**Delayed-charging instability of vertical dust oscillations in a DC sheath**

**1. Statement**

A negatively charged sphere of mass m levitates above a horizontal electrode. The height z is counted upward, E(z) is the vertical field component, and a prime on E or Q₀ means d/dz. Q₀(z) is the charge the sphere would reach if held at height z. Both E and Q₀ are negative. The charge relaxes toward Q₀ at the rate ν, and gas drag exerts the force −mβ dz/dt. Define, at the equilibrium height,

α = E Q₀′/m,  ω₀² = −(Q₀E)′/m > 0.

*Result A.* If ω₀, β and |α|^(1/2) are small compared with ν, the amplitude of a small vertical oscillation varies as exp(−γt/2), with the effective damping

γ = β + E Q₀′/(mν).  (1)

The oscillation grows if E Q₀′ < 0 and |E Q₀′|/(mν) > β. Without any assumption on the size of ν, the linear equations are unstable if and only if

−α/ν > β [1 + ω₀²/(ν(ν + β))].  (2)

*Result B.* In a collisionless Bohm sheath with orbital-motion-limited charging, E Q₀′ < 0 holds in a band next to the sheath edge. There, (1) gives growth for β < β*, where

β* = [8πε₀Tₑ²/(e² m c)] G(χ),  G = F²D/(1 + v)².  (3)

Here Tₑ is the electron temperature in energy units, c = (Tₑ/M)^(1/2) is the Bohm speed for ion mass M, and χ is the potential drop from the sheath edge to the particle in units of Tₑ/e. The functions F, D and v of χ are derived in sections 4 and 5. Since β is proportional to pressure and χ is fixed by plasma density, (3) is a threshold in both.

**2. Premises**

(a) The forces are gravity, the electric force QE and gas drag. Displacements are small enough for linearisation.

(b) The sheath is steady and one-dimensional, and is not altered by the particle. Charge is treated as continuous.

(c) The total current I(Q, z) to the particle depends on its charge and position, not on its velocity.

(d) For Result B, singly charged cold ions enter the sheath at speed c and fall freely. Electrons follow the Boltzmann relation. The field and potential vanish at the sheath edge, where both densities equal nₛ. The electrode potential lies deeper than the band found below.

(e) For Result B, the particle radius r is small compared with the Debye length λ = [ε₀Tₑ/(nₛe²)]^(1/2). The particle absorbs every electron and ion that strikes it and emits none. Orbital-motion-limited collection applies.

(f) Gas molecules reflect specularly from the sphere, their mean free path is long compared with r, and the sphere moves slowly compared with them.

**3. Proof of Result A**

*Linear equations.* Write z = z₀ + x and Q = Q₀(z₀) + q. At equilibrium Q₀E = mg. Expanding dQ/dt = I(Q, z) about a point where I = 0 gives

dq/dt = (∂I/∂Q) q + (∂I/∂z) x.

Differentiating I(Q₀(z), z) = 0 along z gives ∂I/∂z = −(∂I/∂Q) Q₀′. With ν = −∂I/∂Q > 0,

dq/dt = −ν(q − Q₀′x).  (4)

The equation of motion, to first order, is

m d²x/dt² = −mβ dx/dt + Q₀E′x + Eq.

*Origin of the extra damping.* Equation (4) is the same as q = Q₀′x − (dq/dt)/ν. Inserting this expression once into its own last term gives

q = Q₀′x − (Q₀′/ν) dx/dt + (d²q/dt²)/ν².

At frequency ω₀ the last term has magnitude (ω₀/ν)²|q|. Dropping it leaves a charge that lags behind its local equilibrium value. Then

d²x/dt² + [β + E Q₀′/(mν)] dx/dt + ω₀²x = 0.

The lagging part of the charge delivers the power −(E Q₀′/ν)(dx/dt)². This is positive when E Q₀′ < 0: the field then feeds energy into the motion.

*Proof without dropping a term.* Set f = Eq/m. Since Q₀E′/m = −(ω₀² + α), the equations become

d²x/dt² = −β dx/dt − (ω₀² + α)x + f,  df/dt = ν(αx − f).

For solutions proportional to exp(st), elimination of f gives

(s² + βs + ω₀² + α)(s + ν) − αν = 0,

and after multiplication

s³ + (β + ν)s² + (ω₀² + α + βν)s + νω₀² = 0.  (5)

For α = 0 the roots are −ν and those of s² + βs + ω₀² = 0. Under the conditions of (1), −ν is a simple root. A small α shifts it to a nearby real root −κ. Factor (5) as

(s² + γs + Ω²)(s + κ) = 0.

Comparison of coefficients gives

γ + κ = β + ν,
Ω² + γκ = ω₀² + α + βν,
Ω²κ = νω₀².

Insert Ω² = νω₀²/κ into the second line. The first line gives 1 − ν/κ = (β − γ)/κ and γκ = γν − γ(γ − β). Therefore

(γ − β)[ν − γ + ω₀²/κ] = α.  (6)

Since κ is close to ν, both γ and ω₀²/κ are small compared with ν. The bracket reduces to ν, and (6) becomes (1). The quadratic factor has roots with real part −γ/2 when they are complex, which gives the stated amplitude law.

*Stability boundary.* In (5) the coefficients β + ν and νω₀² are positive. By the Routh–Hurwitz theorem all roots have negative real parts if and only if

(β + ν)(ω₀² + α + βν) > νω₀².

Subtracting the right side leaves

βω₀² + (β + ν)(α + βν) > 0.

If the left side is negative, two roots have positive real parts. Division by ν(β + ν) turns this reversed inequality into (2). It cannot be met for α ≥ 0. On the boundary, (5) factors into

[s² + ω₀²ν/(ν + β)](s + ν + β) = 0,

so the marginal motion is an oscillation. For ω₀² ≪ ν² the bracket in (2) tends to 1. This completes the proof of Result A.

*Form useful in a sheath.* Force balance gives E/m = g/Q₀, hence α = gQ₀′/Q₀. Growth therefore requires |Q₀| to increase toward the electrode.

**4. Field and charge in the sheath**

*Field.* Let w = 1 + 2χ. Energy conservation gives the ion speed u through Mu² = Tₑw. Flux conservation gives the ion density nₛw^(−1/2), and the electron density is nₛexp(−χ). With distance ζ measured downward, Poisson's equation is

λ² d²χ/dζ² = w^(−1/2) − exp(−χ).

Multiply by dχ/dζ and integrate from the sheath edge:

λ dχ/dζ = F,  F² = 2[w^(1/2) + exp(−χ) − 2].

Thus |E| = TₑF/(eλ) and dχ/dz = −F/λ. Because exp(2χ) > 1 + 2χ for χ > 0, the right side of Poisson's equation is positive, and F increases with χ.

*Charge.* Let the surface potential relative to the surrounding plasma be −yTₑ/e. Since r ≪ λ, |Q| = 4πε₀rTₑy/e. The ion collection area is πr²[1 + 2yTₑ/(Mu²)] = πr²(1 + 2y/w). Electrons of mean thermal speed [8Tₑ/(πmₑ)]^(1/2) are reduced in number by the factor exp(−y). The total current is

I = πr²e nₛc [1 + 2y/w − A exp(−χ − y)],  A = [8M/(πmₑ)]^(1/2).

Set I = 0 and let v = y + w/2. Multiplying by (w/2)exp(v), and using w/2 − χ = 1/2, gives

v exp(v) = (w/2) A exp(1/2).

Hence v = W[(w/2)A exp(1/2)], where W is the principal Lambert function, and y = v − w/2.

*Charge gradient.* The equation for v gives dv/dχ = 2v/[w(1 + v)]. Therefore

dy/dχ = D/[w(1 + v)],  D = 2v − w − wv.

Where D > 0, |Q₀| increases toward the electrode.

*The band.* D has the sign opposite to that of H = w − 2v/(1 + v). Since dv/dw = v/[w(1 + v)],

dH/dw = 1 − 2v/[w(1 + v)³].

For w ≥ 1 this is positive, because (1 + v)³ > 1 + 3v > 2v. At w = 1, H is negative if v > 1, which means A > 2exp(1/2). At w = 2, H is positive. Under this condition on A there is one value χₘ, below 1/2, with D > 0 for 0 ≤ χ < χₘ and D < 0 beyond it.

**5. Threshold in pressure and density**

*Charging rate.* At I = 0 the electron term equals 1 + 2y/w. Differentiating I with respect to Q = −4πε₀rTₑy/e gives

ν = [rc/(4λ²)] (2/w + 1 + 2y/w) = rc(1 + v)/(2wλ²).  (7)

*Levitation height.* The balance |Q₀||E| = mg reads

yF = λ/ℓ,  ℓ = 4πε₀rTₑ²/(e²mg).  (8)

In the band both y and F increase with χ. Equation (8) therefore has at most one solution there. The upward force increases downward, so ω₀² > 0:

ω₀² = (gF/λ) { D/[w(1 + v)y] + [w^(−1/2) − exp(−χ)]/F² }.

*Threshold.* From α = gQ₀′/Q₀ and dχ/dz = −F/λ,

−α = gDF/[w(1 + v)yλ].

Dividing by (7) gives

β* = −α/ν = 2gλFD/[rcy(1 + v)²].

Replacing λ by ℓyF from (8), and inserting ℓ, gives (3). This proves Result B.

*Gas drag.* A molecule striking the sphere at angle θ to the normal is turned through π − 2θ and loses the fraction 2cos²θ of its forward momentum. Integrating over the projected area, with element 2πr² sinθ cosθ dθ, gives the momentum-transfer area πr². Let N be the gas density, m_g the molecular mass, u a molecular velocity and V the speed of the sphere along z. To first order in V, the drag is

πr²N m_g V ⟨|u| + u_z²/|u|⟩ = (4π/3) r²N m_g ū V,

where ū = [8kT/(πm_g)]^(1/2) is the mean speed. With p = NkT and m = (4π/3)r³ρ,

β = 8p/(πρrū).  (9)

*Consequences.* The threshold pressure p* follows by setting (9) equal to (3).

First, G vanishes at χ = 0 and at χₘ and is positive between them, so it has a maximum. The bracket in (2) exceeds 1 for β > 0. Hence a pressure above the one belonging to this maximum excludes growth at every plasma density.

Second, a density too low for (8) to have a solution with χ < χₘ also excludes growth, because any equilibrium then has D ≤ 0.

Third, at high density λ and χ tend to zero within the band. By (8),

β* = 2gλ²D/[ℓrcy²(1 + v)²],

where D, y and v tend to constants. Hence p*nₛ tends to a constant: raising the density lowers the threshold pressure.

**6. Numerical illustration: silica in a nitrogen sheath**

Consider a silica sphere of diameter 2 µm in N₂ at 300 K, with g = 9.81 m/s². Ions and molecules are both given the mass 28 amu. The model assumes a particle density of 2000 kg/m³, Tₑ = 3 eV and nₛ = 2 × 10⁷ cm⁻³. The results belong to this model.

The Debye length is 2.88 mm. Equation (8) gives χ = 0.199, inside the band that ends at χₘ = 0.323. The particle carries 7960 elementary charges in a field of magnitude 64.4 V/m. The rates are:

| Quantity | Value in s⁻¹ |
|---|---|
| Charging rate ν | 766 |
| Angular frequency ω₀ | 38.1 |
| Delay term −α/ν | 0.0124 |

The frequency ω₀ is less than a tenth of ν, as (1) requires. Setting β equal to the delay term gives the threshold pressure

p* = 0.0046 Pa.

The threshold from (2) agrees with this value within half a percent.

At 0.5 Pa, γ = 1.32 s⁻¹ is positive and the oscillation decays. This pressure also exceeds the greatest threshold at any density, 0.0051 Pa, so changing nₛ alone cannot start the instability there.

At 0.002 Pa, γ = −0.0070 s⁻¹ is negative. The amplitude grows by a factor e in 280 s. At this lower pressure, (3) is marginal at the densities 6.3 × 10⁶ cm⁻³ and 7.6 × 10⁷ cm⁻³, and the assumed density lies between them. In this model, a pressure below 1 Pa is thus not by itself sufficient for growth: the pressure must also lie below p* for the chosen plasma density.

The threshold pressure p* is compared with the gas pressure of 0.002 Pa as the plasma density nₛ varies, for the same sphere and gas and with Tₑ = 3 eV held fixed. The threshold rises to a maximum and then falls, so it lies above this pressure, and the oscillation grows, only between the two densities where the lines cross.

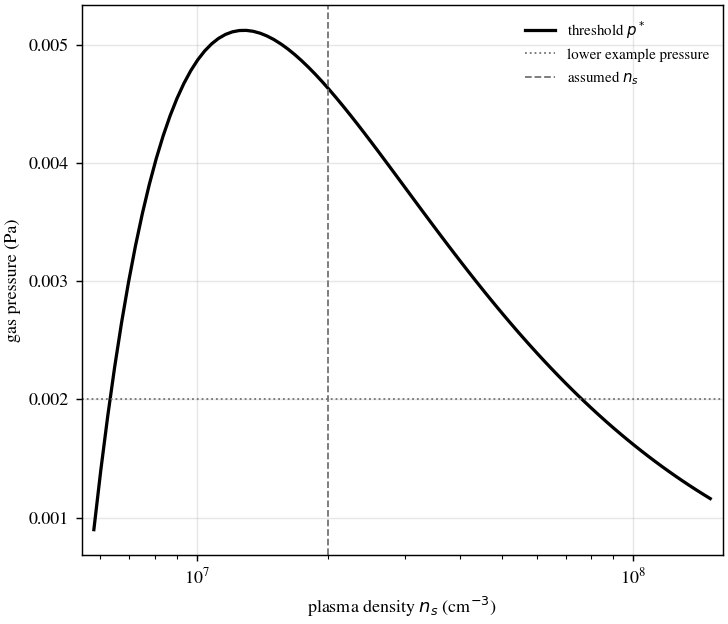

